Dear colleague,

Your germanium power diode sits on a warm base at $T_0=$ 330 K, under a constant reverse voltage $V$ slightly above the critical value $V_c$. The question is how long it takes to run away. I treat the diode as a model with one uniform temperature $T$, heat capacity $C$, thermal conductance $G$ to the base and leakage current $I_0e^{\theta}$, independent of voltage, where

$$\theta=\frac{T-T_0}{T_*},\qquad T_*=\frac{k_BT_0^2}{E}.$$

This $T_*$ matches the logarithmic slope of $e^{-E/k_BT}$ at $T_0$. For the activation energy $E$ the model takes the compiled fundamental gap of germanium at 300 K, 0.66 eV (Wing 2021), which gives $T_*=$ 14.2 K.

With $\tau_{th}=C/G$, the heat balance $C\dot T=VI_0e^\theta-G(T-T_0)$ becomes

$$\tau_{th}\dot\theta=\lambda e^\theta-\theta,\qquad \lambda=\frac{VI_0}{GT_*}.$$

A steady state needs $\lambda=\theta e^{-\theta}$. The right side has its maximum $1/e$ at $\theta=1$, so $\lambda_c=1/e$ and $V_c=GT_*/(eI_0)$. Above it I write $\lambda=(1+\varepsilon)/e$, so that $\varepsilon=V/V_c-1$. The delay $t$ is counted from $\theta=0$, where the voltage is switched on, to $\theta=2$, twice the critical temperature rise.

## A wrong attempt

**The following derivation is wrong, and so is its answer.**

Set $u=\theta-1$. The balance is then

$$\tau_{th}\dot u=(1+\varepsilon)e^u-1-u.$$

Near the critical point $u$ and $\varepsilon$ are small, so linearize in both:

$$\tau_{th}\dot u\approx(1+\varepsilon+u)-1-u=\varepsilon.$$

The temperature climbs at a constant rate. The path from $u=-1$ to $u=1$ has length 2, hence

$$t_{\text{wrong}}=\frac{2\tau_{th}}{\varepsilon}.$$

## The symptom

Look at the first instant of the pulse. At $\theta=0$ there is no cooling, and the original balance gives $\dot\theta=\lambda/\tau_{th}=(1+\varepsilon)/(e\,\tau_{th})$. This stays finite as $\varepsilon\to0$. The attempt gives $\varepsilon/\tau_{th}$, which vanishes.

For numbers, take an overvoltage $\varepsilon=$ 0.01 and the assumed model parameters $\tau_{th}=$ 10 ms, $G=$ 0.5 W/K and $I_0=$ 20 mA. Then $V_c=$ 131 V. The initial heating rate is 528 K/s from the balance, but 14.2 K/s from the attempt.

## The faulty line

The fault is the linearization. At the critical point the heating curve is tangent to the cooling line, so their constant and linear terms cancel at $\varepsilon=0$. The first surviving dependence on $u$ is $u^2/2$, and the linearization has removed it. That term equals $\varepsilon$ already at $|u|=\sqrt{2\varepsilon}$. It therefore sets the width of the slow passage, and with it the delay.

## The mended derivation

Separating variables in the full balance gives

$$\frac{t}{\tau_{th}}=\int_{-1}^{1}\frac{du}{(1+\varepsilon)e^u-1-u}.$$

Put $u=\sqrt{2\varepsilon}\,z$. At fixed $z$, as $\varepsilon\to0$,

$$(1+\varepsilon)e^u-1-u=\varepsilon(1+z^2)+O(\varepsilon^{3/2}).$$

The limit may be taken under the integral. By Taylor's theorem $e^u-1-u=\tfrac12u^2e^{\xi}$ with $\xi$ between 0 and $u$. For $|u|\le1$ the denominator is therefore at least $(\varepsilon+u^2/2)/e=\varepsilon(1+z^2)/e$, which supplies an integrable bound. Since $du=\sqrt{2\varepsilon}\,dz$ and the limits $\pm1/\sqrt{2\varepsilon}$ go to $\pm\infty$,

$$t\simeq\tau_{th}\sqrt{\frac{2}{\varepsilon}}\int_{-\infty}^{\infty}\frac{dz}{1+z^2},$$

$$\boxed{t\simeq\pi\,\tau_{th}\sqrt{\frac{2}{\varepsilon}}\qquad(\varepsilon\to0^+)}$$

The endpoint $\theta=2$ does not affect this leading term. Going on from there to $\theta\to\infty$ takes at most $\tau_{th}\int_2^\infty d\theta/(e^{\theta-1}-\theta)$, a finite time independent of $\varepsilon$.

## The size of the error

For the model diode at $\varepsilon=$ 0.01:

| Delay to $\theta=2$ | Value (ms) |
|---|---|
| Wrong attempt, $2\tau_{th}/\varepsilon$ | 2000 |
| Leading order, $\pi\tau_{th}\sqrt{2/\varepsilon}$ | 444 |
| Numerical integral of the full balance | 406 |

The attempt exceeds the leading-order delay by the factor

$$\frac{t_{\text{wrong}}}{\pi\tau_{th}\sqrt{2/\varepsilon}}=\frac1\pi\sqrt{\frac2\varepsilon}=\;4.50.$$

This factor grows as $\varepsilon^{-1/2}$ when the voltage approaches $V_c$ from above. Against the full integral the factor is 4.93.

For your pulse plan, consider a pulse of 1 s at this overvoltage. The attempt predicts that it ends before $\theta=2$. The full balance puts the crossing at 406 ms, within the pulse: the model diode runs away during a pulse that the wrong formula would have passed.

At which overvoltages does the wrong formula pass a pulse of 1 s although the model diode reaches $\theta=2$ within it? The plot shows the three delays against $\varepsilon$ at fixed $\tau_{th}=$ 10 ms, and the range in question runs from the point where the full-balance curve crosses the pulse length to the point where the attempt does, at $\varepsilon=$ 0.02. Towards small $\varepsilon$ the leading-order curve closes in on the full balance, while the attempt climbs away from both.

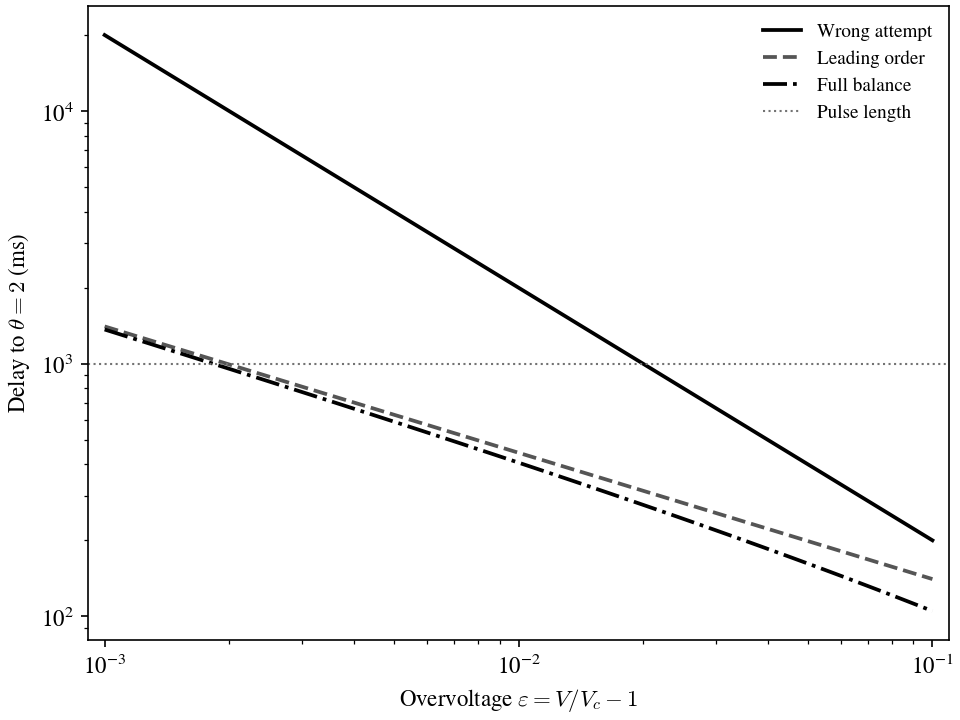

